Thouless minimum principle and the Tamm–Dancoff gap: limits and scaling

1. Premises and the bound

I take a frequency-independent kernel and a finite set of particle–hole transitions. With excitation amplitudes X, de-excitation amplitudes Y and z = (X, Y), the Casida equation is

Mz = ωσz,   M = [[A, B], [B*, A*]],   σ = diag(1, −1).

Here A is Hermitian, B is symmetric, * is complex conjugation, † is the adjoint, and ω is an energy. I assume a stable reference, meaning that M is positive definite. The Tamm–Dancoff approximation (TDA) sets B = 0. Its roots a₁ ≤ a₂ ≤ … are the eigenvalues of A, positive because A is a diagonal block of M.

The Hermitian matrix H = M^(−1/2) σ M^(−1/2) has the eigenvalues 1/ω. They come in pairs ±1/ωₖ, with 0 < ω₁ ≤ ω₂ ≤ …, because (Y*, X*) solves the equation with −ω. The Rayleigh quotient of H at M^(1/2)z is z†σz/z†Mz, and its largest modulus is 1/ω₁. Inverting gives Thouless's principle,

ω₁ = min z†Mz / |X†X − Y†Y|,   (1)

taken over vectors with nonzero denominator.

Trial vectors with Y = 0 give ω₁ ≤ a₁. Equality requires a minimiser (X, 0), which then solves the Casida equation, so that B*X = 0. On the span of the k lowest eigenvectors of A the quotient of H is at least 1/aₖ, so the Courant–Fischer theorem extends the bound to ωₖ ≤ aₖ. For a closed shell with real orbitals, M separates by spin and spatial symmetry into blocks of the same form, and the bound holds in each. I call aₖ − ωₖ the TDA gap.

2. Dimensions and weak coupling

I work in the eigenbasis of A: if U diagonalises A, then B becomes U†BU*. Equation (1) is homogeneous of degree one in M, so the relative gap 1 − ω₁/a₁ is a function of the couplings Bₙₘ/a₁ and the level ratios aₘ/a₁.

Eliminating Y = −(A* + ω)⁻¹B*X leaves

[A − G(ω)]X = ωX,   G(ω) = B(A* + ω)⁻¹B*.

If aₙ is nondegenerate within its symmetry, first-order perturbation theory in G gives

aₙ − ωₙ = gₙ + O(B⁴),   gₙ = Σₘ |Bₙₘ|²/(aₙ + aₘ).   (2)

Odd orders are absent because Y → −Y reverses the sign of B.

For the lowest root I can turn (2) into an inequality. I choose X = (1, 0, …) and Yₘ = −(Bₘ₁)*/(a₁ + aₘ), and write y = Y†Y. Then z†Mz = a₁(1 − y) − g₁. Stability forces y < 1, and (1) gives

a₁ − ω₁ ≥ g₁/(1 − y) ≥ g₁.   (3)

The leading term is thus a lower bound on this gap at any stable coupling.

3. One transition: the coupling strength

For real scalars A = a and B = b, the single parameter is β = |b|/a < 1. With t = Y/X and |t| < 1, the quotient in (1) is [a(1 + t²) + 2bt]/(1 − t²). Its minimum is ω = a√(1 − β²), at t = −b/(a + ω). The two ends are

β ≪ 1:   ω/a = 1 − β²/2 − β⁴/8 − …
1 − β ≪ 1:   ω/a = √(2(1 − β)) [1 − (1 − β)/4 − …].

I place the crossover where 1 − β²/2 meets √(2(1 − β)), at β = √3 − 1 = 0.732. The fraction of the gap captured by g = b²/(2a) is (1 + ω/a)/2, which falls from 1 at weak coupling to 1/2 at the instability.

Next I specialise to a closed-shell Kohn–Sham reference with real orbitals and a local exchange–correlation kernel f. Then A = D + K and B = K, where D is the diagonal matrix of positive orbital gaps. The entries of K are integrals of two transition pair densities with 2v + f↑↑ + f↑↓ for singlets and f↑↑ − f↑↓ for triplets, v being the Coulomb interaction. Adding and subtracting the two rows of the Casida equation shows that the ω² are the eigenvalues of

Ω = D^(1/2)(D + 2·K)D^(1/2).

Stability now means that D + 2·K is positive definite. For one transition with orbital gap Δ and κ = K/Δ, I get a = Δ(1 + κ) and ω = Δ√(1 + 2κ), with three regimes:

|κ| ≪ 1:   (a − ω)/Δ = κ²/2 − κ³/2 + …
κ ≫ 1:   ω/Δ = √(2κ) [1 + 1/(4κ) − …], while a grows linearly.
κ → −1/2:   ω vanishes as a square root, while a → Δ/2.

The cubic term appears because a itself contains K. The series in κ has radius of convergence 1/2, which marks the crossover. The TDA root is twice the full root at κ = 3 ± 2√3, that is, at 6.46 and −0.464.

4. Two transitions: the level spacing

With ρ = a₂/a₁, equation (2) reads

g₁ = |B₁₁|²/(2a₁) + |B₁₂|²/[a₁(1 + ρ)].

For ρ ≫ 1 the second term is (|B₁₂|²/a₂)(1 − 1/ρ + …). It exceeds the first when |B₁₂/B₁₁|² > (1 + ρ)/2.

As ρ → 1, the spacing becomes comparable to G and I must diagonalise A − G(a₁). With d = a₂ − a₁ + G₁₁ − G₂₂, this gives

a₁ − ω₁ = g₁ + √(d²/4 + |G₁₂|²) − d/2 + O(B⁴).

The addition to g₁ is |G₁₂|²/d for d ≫ |G₁₂|, and |G₁₂| − d/2 for |d| ≪ |G₁₂|. The crossover lies at 2|G₁₂| = |d|.

5. A model of Be ¹P and ³P

I take the reference 1𝑠²2𝑠² and keep the transitions 2𝑠 → 2𝑝 and 2𝑠 → 3𝑝, labelled 1 and 2, for one Cartesian component of P. All parameters are assumed round values, so the results belong to the model:

orbital gaps:   Δ₁ = 3.6 eV, Δ₂ = 7.3 eV
singlet:   K₁₁ = 2.0 eV, K₁₂ = 0.5 eV, K₂₂ = 0.2 eV
triplet:   K₁₁ = −0.8 eV, K₁₂ = −0.2 eV, K₂₂ = −0.1 eV

Both blocks are stable. Diagonalising A and Ω, and rotating K into the eigenbasis of A to obtain B, I find:

Quantity              ¹P        ³P
a₁ (eV)               5.476     2.791
ω₁ (eV)               5.145     2.666
a₁ − ω₁ (eV)          0.3310    0.1252
g₁/(1 − y) (eV)       0.3180    0.1250
g₁ (eV)               0.3093    0.1223
2|G₁₂|/d              0.140     0.011

Both columns obey (3), and both lie on the nondegenerate side of the spacing crossover. The second term of the sum in (2) supplies 18% of g₁ for the singlet and 2.3% for the triplet. Because the singlet gap is the larger, the TDA widens the ¹P–³P splitting from 2.48 eV to 2.69 eV.

The TDA gap a₁ − ω₁ of the triplet is plotted with its two lower bounds from (3) as K₁₁ varies, with the orbital gaps, K₁₂ = −0.2 eV and K₂₂ = −0.1 eV held fixed. The three curves nearly coincide from weak coupling to the model value K₁₁ = −0.8 eV. They separate but keep their order towards the instability at K₁₁ = −1.79 eV, where ω₁ vanishes and g₁ captures only about half of the gap.

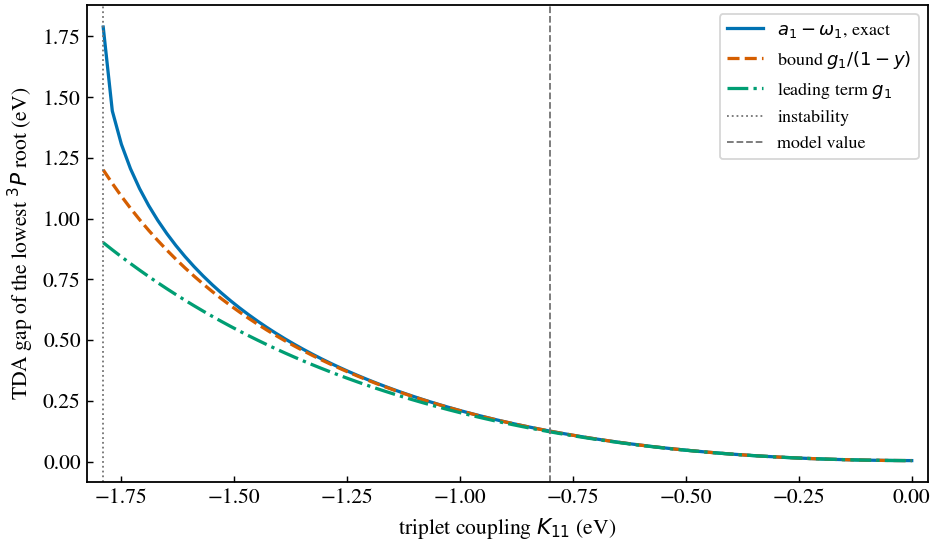

For 2𝑠 → 2𝑝 alone, the singlet has κ = 0.556 and β = 0.357, and the triplet has κ = −0.222 and β = 0.286. The singlet therefore lies outside the convergence radius of the κ series, although both states are on the weak side of the β crossover.

To reach the instability I multiply the triplet K by λ. Stability ends at λ = −1/(2μ) = 2.18, where μ is the lowest eigenvalue of D^(−1/2)KD^(−1/2). There ω₁ vanishes while a₁ = 1.82 eV. The identity A = D/2 + (D + 2·K)/2 shows that a₁ stays above Δ₁/2 throughout the stable range.

6. Scaling with nuclear charge

For large nuclear charge Z, I take hydrogenic orbitals of size proportional to 1/Z and a local exchange kernel. Coulomb integrals scale as Z. So do exchange-kernel integrals: f goes as the density to the power −2/3, hence as Z⁻², and the integral of four orbitals goes as Z³. The 2𝑠 and 2𝑝 levels are degenerate in the bare nuclear field, so their gap comes from electron repulsion and scales as Z, whereas the 2𝑠 → 3𝑝 gap scales as Z².

I impose these powers on the model with a factor s ≥ 1, replacing Δ₁, K and Δ₂ by sΔ₁, sK and s²Δ₂. With a° = Δ₁ + K₁₁ and ω° = √(Δ₁(Δ₁ + 2·K₁₁)), expanding the eigenvalues of A and Ω gives, up to O(1/s),

a₁ = sa° − K₁₂²/Δ₂,   ω₁ = sω° − 2Δ₁K₁₂²/(Δ₂ω°),
a₂ = s²Δ₂ + sK₂₂ + K₁₂²/Δ₂,   ω₂ = s²Δ₂ + sK₂₂ − K₂₂²/(2Δ₂).

The upper gap tends to the constant (K₁₂² + K₂₂²/2)/Δ₂, which is 37.0 meV for ¹P and 6.16 meV for ³P, so its relative size falls as s⁻². The lower gap is

a₁ − ω₁ = s(a° − ω°) + (K₁₂²/Δ₂)(2Δ₁/ω° − 1) + O(1/s).

Its two displayed terms are equal at s = 0.035 for ¹P and s = 0.079 for ³P, so the linear term is the larger for every s ≥ 1. Since K₁₁/Δ₁ is unchanged by the scaling, the relative TDA gap of the lowest root tends to the nonzero limit 1 − ω°/a°, which is 6.6% for ¹P and 4.2% for ³P.